# Isotopic energy spread in boron-cluster implantation

A boron cluster ion shares its kinetic energy among its atoms in proportion to their masses. When isotopologues of different total mass are accelerated to the same energy, atoms of one isotope therefore arrive with different energies. This appendix derives the standard deviation of that energy to leading order in the number $n$ of boron atoms, and then its first correction in $1/n$.

## 1. Premises and conventions

The ion is B$_n$H$_x^+$ with $n\ge 2$. The premises are as follows.

1. **Composition.** Each boron site is independently occupied by $^{10}$B with probability $p$ and by $^{11}$B with probability $q=1-p$, where $0<p<1$. The isotope masses are $m_{10}$ and $m_{11}$, and $D=m_{11}-m_{10}>0$. Hydrogen has the single mass $m_{\rm H}$. The number $x$ is the same for all ions; Section 7 relaxes this.
2. **Mass.** The ion mass $M$ is the sum of its atomic masses. The mass of the missing electron and the mass equivalent of the binding energy are set to zero.
3. **Beam energy.** Every ion carries one charge, starts from rest and crosses the same potential difference. Its kinetic energy is thus $E_0$, whatever its mass. The motion is non-relativistic.
4. **Mass window.** All isotopologues, from zero to $n$ atoms of $^{10}$B, pass with equal probability.
5. **Break-up.** All atoms of an ion have its centre-of-mass velocity at impact. Internal motion and the energy released or absorbed in break-up are set to zero.

The energy of an atom means its kinetic energy at impact, before stopping. For an isotope $a$ (10 or 11), angle brackets $\langle\cdot\rangle_a$ denote an average over all delivered atoms of that isotope. The relative energy spread is the standard deviation divided by the mean,

$$
r_a=\frac{\sqrt{\langle E_a^2\rangle_a-\langle E_a\rangle_a^2}}{\langle E_a\rangle_a}. \tag{1}
$$

Orders in $1/n$ are taken with $p$, $x/n$ and the atomic masses fixed.

## 2. Energy of one atom

An ion of mass $M$ and energy $E_0$ has velocity $v$ with $v^2=2E_0/M$. By premise 5 an atom of mass $m_a$ has the same velocity, so

$$
E_a=\tfrac12 m_a v^2=\frac{m_a}{M}\,E_0. \tag{2}
$$

Summed over all atoms of the ion, the masses give $M$ and the energies give $E_0$. For a chosen isotope $m_a$ is fixed, so the spread of $E_a$ comes from the spread of $M$.

## 3. Isotopologue masses in the beam

Let $k$ be the number of $^{10}$B atoms in the ion. Replacing one $^{11}$B by $^{10}$B lowers the mass by $D$, so

$$
M_k=n\,m_{11}+x\,m_{\rm H}-kD,\qquad
P(k)=\binom nk p^k q^{\,n-k}. \tag{3}
$$

The distribution is binomial because the sites are independent. A window that passes every isotopologue spans a mass interval $nD$. The binomial mean $np$ and variance $npq$ give

$$
\bar M=n\bar m+x\,m_{\rm H},\qquad \bar m=m_{11}-pD,\qquad
\sigma_M=D\sqrt{npq}. \tag{4}
$$

These are averages over ions. The definition (1) requires averages over atoms of one isotope.

## 4. Conditioning on the chosen isotope

An isotopologue with $k$ atoms of $^{10}$B delivers $n-k$ atoms of $^{11}$B. The mean number of $^{11}$B atoms per ion is $nq$. A randomly chosen delivered $^{11}$B atom therefore came from an ion with index $k$ with probability

$$
P_{11}(k)=\frac{(n-k)P(k)}{nq}=\binom{n-1}{k}p^kq^{\,n-1-k}, \tag{5}
$$

where $(n-k)\binom nk=n\binom{n-1}{k}$ was used. Similarly, $k\binom nk=n\binom{n-1}{k-1}$ gives for $^{10}$B

$$
P_{10}(k)=\frac{kP(k)}{np}=\binom{n-1}{k-1}p^{k-1}q^{\,n-k}. \tag{6}
$$

In both cases the number $K$ of $^{10}$B atoms among the other $N=n-1$ boron atoms is binomial with parameters $N$ and $p$. The chosen atom has a known mass and contributes no variance. The ion mass seen by an atom of isotope $a$ is

$$
M=m_a+N m_{11}+x\,m_{\rm H}-KD. \tag{7}
$$

Its mean and variance follow from those of $K$:

$$
\bar M_a=m_a+N\bar m+x\,m_{\rm H},\qquad
\operatorname{Var}_a M=(n-1)pq\,D^2. \tag{8}
$$

Comparison with (4) gives $\bar M_a-\bar M=m_a-\bar m$. Since $m_{11}-\bar m=pD$ and $m_{10}-\bar m=-qD$,

$$
\bar M_{11}=\bar M+pD,\qquad \bar M_{10}=\bar M-qD. \tag{9}
$$

Conditioning thus replaces $n$ by $n-1$ in the variance and shifts the mean mass by less than $D$.

## 5. From mass spread to energy spread

### Small parameter

Write $M=\bar M_a(1+\varepsilon)$ with

$$
\varepsilon=-\frac{D\,(K-Np)}{\bar M_a},\qquad \langle\varepsilon\rangle_a=0,\qquad
s_a^2\equiv\langle\varepsilon^2\rangle_a=\frac{(n-1)pq\,D^2}{\bar M_a^2}. \tag{10}
$$

Because $|K-Np|\le N$ and $\bar M_a>N m_{10}$, one has $|\varepsilon|<D/m_{10}$. This bound is below one for the boron masses of Section 8. It does not depend on $n$, so the Taylor remainders of $1/(1+\varepsilon)$ and $1/(1+\varepsilon)^2$ after the fifth power are bounded by a constant times $\varepsilon^6$.

### Moments

Write $K-Np=\sum_{i=1}^N\eta_i$, where the independent $\eta_i$ equal $1-p$ with probability $p$ and $-p$ with probability $q$. Then

$$
\langle\eta\rangle=0,\qquad \langle\eta^2\rangle=pq,\qquad
\langle\eta^3\rangle=pq^3-qp^3=pq(1-2p). \tag{11}
$$

In the average of $(\sum_i\eta_i)^j$, a product in which some index occurs once vanishes. The surviving products contain at most $\lfloor j/2\rfloor$ different indices, so the average is at most of order $n^{\lfloor j/2\rfloor}$. Since $\bar M_a$ is of order $n$, the moments $\langle\varepsilon^5\rangle_a$ and $\langle\varepsilon^6\rangle_a$ are at most of order $n^{-3}$.

For $j=3$ the surviving products have three equal indices. With the sign in (10),

$$
\mu_3\equiv\langle\varepsilon^3\rangle_a=-\frac{D^3N\,pq(1-2p)}{\bar M_a^3}
=-s_a^2\,(1-2p)\frac{D}{\bar M_a}. \tag{12}
$$

For $j=4$ there are $3N(N-1)$ products made of two different pairs and $N$ products with four equal indices. Hence

$$
\langle\varepsilon^4\rangle_a=3s_a^4+O(n^{-3}). \tag{13}
$$

### Relative variance

By (2), $E_a=(m_aE_0/\bar M_a)(1+\varepsilon)^{-1}$. The prefactor cancels in (1), so

$$
r_a^2=\frac{\langle(1+\varepsilon)^{-2}\rangle_a}{\langle(1+\varepsilon)^{-1}\rangle_a^2}-1. \tag{14}
$$

The expansions $(1+\varepsilon)^{-1}=1-\varepsilon+\varepsilon^2-\varepsilon^3+\varepsilon^4-\dots$ and $(1+\varepsilon)^{-2}=1-2\varepsilon+3\varepsilon^2-4\varepsilon^3+5\varepsilon^4-\dots$ give

$$
\langle(1+\varepsilon)^{-1}\rangle_a=1+s_a^2-\mu_3+3s_a^4+O(n^{-3}), \tag{15}
$$

$$
\langle(1+\varepsilon)^{-2}\rangle_a=1+3s_a^2-4\mu_3+15s_a^4+O(n^{-3}). \tag{16}
$$

The square of (15) is $1+2s_a^2-2\mu_3+7s_a^4+O(n^{-3})$. Subtracting it from (16) leaves $s_a^2-2\mu_3+8s_a^4$. Division by the square of (15) changes this, to the order kept, by $-2s_a^4$. Therefore

$$
r_a^2=s_a^2-2\mu_3+6s_a^4+O(n^{-3}). \tag{17}
$$

Inserting (12), factoring out $s_a^2$ and taking the square root gives

$$
r_a=s_a\left[1+(1-2p)\frac{D}{\bar M_a}+3s_a^2+O(n^{-2})\right],\qquad
s_a=\frac{D\sqrt{(n-1)pq}}{\bar M_a}. \tag{18}
$$

### Form without conditioning

Define the estimate that uses the ion averages (4),

$$
r_0=\frac{D\sqrt{np(1-p)}}{\bar M}. \tag{19}
$$

Then $s_a=r_0\sqrt{1-1/n}\;\bar M/\bar M_a$. To first order in $1/n$, the square root is $1-1/(2n)$, and by (9) the mass ratio is $1-pD/\bar M$ for $^{11}$B and $1+qD/\bar M$ for $^{10}$B. Combined with (18),

$$
r_{11}=r_0\left[1-\frac1{2n}+(1-3p)\frac{D}{\bar M}+3r_0^2+O(n^{-2})\right], \tag{20}
$$

$$
r_{10}=r_0\left[1-\frac1{2n}+(2-3p)\frac{D}{\bar M}+3r_0^2+O(n^{-2})\right]. \tag{21}
$$

All the correction terms shown are of order $1/n$. Hence, for either isotope,

$$
\boxed{\,r_a=\frac{D\sqrt{np(1-p)}}{\bar M}\,\bigl[1+O(1/n)\bigr]\,} \tag{22}
$$

Since $\bar M$ is proportional to $n$ at fixed $x/n$, the relative spread falls as $n^{-1/2}$. It does not depend on $E_0$; the absolute spread is proportional to $E_0$. If the window passed a single isotopologue, $M$ would be fixed and (2) would give zero spread for each isotope.

## 6. Spread within an isotope and between isotopes

The two isotopes also differ in mean energy. Let $R=M-m_a$ be the mass of the rest of the ion. By (7) its distribution is the same for both isotopes. At given $R$,

$$
\frac{m_{11}}{m_{11}+R}-\frac{m_{10}}{m_{10}+R}
=\frac{D\,R}{(m_{11}+R)(m_{10}+R)}>0, \tag{23}
$$

so the mean energy of $^{11}$B is the higher one. A delivered boron atom is $^{11}$B with probability $q$ and $^{10}$B with probability $p$. The law of total variance gives for all boron atoms together

$$
\sigma_{\rm B}^2=q\,\sigma_{11}^2+p\,\sigma_{10}^2
+pq\,\bigl(\langle E_{11}\rangle_{11}-\langle E_{10}\rangle_{10}\bigr)^2, \tag{24}
$$

with $\sigma_a=r_a\langle E_a\rangle_a$. To leading order in $1/n$, the difference of the means is $E_0D/\bar M$ and the mean boron energy is $\bar mE_0/\bar M$. The last term of (24) thus corresponds to a relative spread

$$
b=\sqrt{pq}\,\frac{D}{\bar m}. \tag{25}
$$

The ratio to (19) is $r_0/b=\sqrt n\,\bar m/\bar M\le 1/\sqrt n$, because $\bar M\ge n\bar m$. The spread (22) therefore describes atoms of one chosen isotope, while the spread of the mixed boron population tends to $b$ as $n$ grows.

The leading estimate (19) lies clearly above the corrected $^{11}$B spread (18) at small $n$, and the two curves draw together as they fall. They are plotted against $n$, without the $O(n^{-2})$ term in (18), for an assumed $^{10}$B fraction $p$ = 0.2, an assumed fixed ratio $x/n$ = 1.22 and the atomic masses of Section 8. The horizontal line marks the between-isotope contribution $b$ from (25), which does not fall with $n$ and lies above both curves.

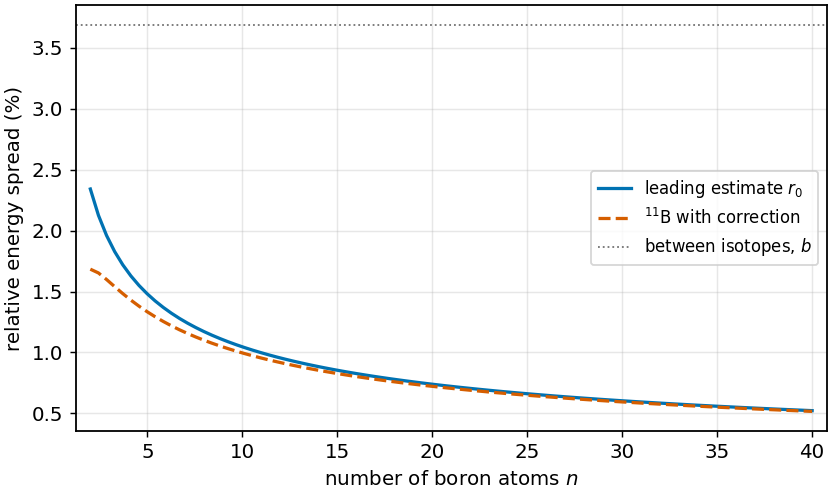

## 7. Ions with different hydrogen numbers

Let $x$ now vary from ion to ion, independently of the boron isotopes, with mean $\bar x$ and standard deviation $\sigma_x$, and let the window pass all these ions equally. The number of atoms of isotope $a$ in an ion does not depend on $x$, so conditioning leaves the distribution of $x$ unchanged. The variances of the independent terms in (7) add:

$$
\operatorname{Var}_aM=(n-1)pq\,D^2+m_{\rm H}^2\sigma_x^2. \tag{26}
$$

Linearising $1/M$ about its mean mass, now with $\bar x$ in place of $x$ in $\bar M_a$, gives

$$
r_a\simeq\frac{\sqrt{(n-1)pq\,D^2+m_{\rm H}^2\sigma_x^2}}{\bar M_a}. \tag{27}
$$

The hydrogen and isotope contributions are equal at $\sigma_x=D\sqrt{(n-1)pq}/m_{\rm H}$.

## 8. Numerical illustration: B$_{18}$H$_x^+$

The beam energy is 80 keV and $n$ = 18. The given masses are $m_{10}$ = 10.0129 amu, $m_{11}$ = 11.0093 amu and $m_{\rm H}$ = 1.00783 amu. Natural-abundance boron is represented by an assumed fraction $p$ = 0.2, and the hydrogen number is assumed to be $x$ = 22 for every ion. The results are those of this model beam.

The isotope mass difference is $D$ = 0.9964 amu, and the bound of Section 5 is $D/m_{10}$ = 0.0995. Equation (4) gives a mean ion mass of 216.75 amu with a standard deviation of 1.69 amu. The full isotopologue interval is $nD$ = 17.9 amu. The leading estimate (19) is

$r_0$ = 0.780 %.

For comparison, the averages in (1) can be evaluated without expansion. With $N_{11}(k)=n-k$, $N_{10}(k)=k$, $p_{11}=q$ and $p_{10}=p$, equations (2), (5) and (6) give the finite sums

$$
\langle E_a^j\rangle_a=\frac{(m_aE_0)^j}{n\,p_a}\sum_{k=0}^{n}\frac{N_a(k)\,P(k)}{M_k^{\,j}},\qquad j=1,2. \tag{28}
$$

| Quantity | $^{10}$B | $^{11}$B |
|---|---|---|
| Mean energy from (28), keV | 3.709 | 4.060 |
| Standard deviation from (28), eV | 28.3 | 30.8 |
| Relative spread from (28), % | 0.7632 | 0.7597 |
| Relative spread from (18), % | 0.7632 | 0.7597 |
| Relative spread from (20) and (21), % | 0.7636 | 0.7600 |

The leading estimate exceeds the finite-sum value by 2.22 % of that value for $^{10}$B and by 2.69 % for $^{11}$B.

The energies of $^{11}$B atoms lie between 3.997 keV, from ions without $^{10}$B, and 4.330 keV, from ions in which the other boron atoms are all $^{10}$B. For the mixed boron population, (24) gives a relative spread of 3.59 %, larger than either single-isotope value. The hydrogen number would need a standard deviation of 1.63 to contribute as much to the single-isotope spread as the boron isotopes do.

For a chosen boron isotope in this 80 keV model beam, the isotopic energy spread is thus 28.3 eV for $^{10}$B and 30.8 eV for $^{11}$B, as standard deviations.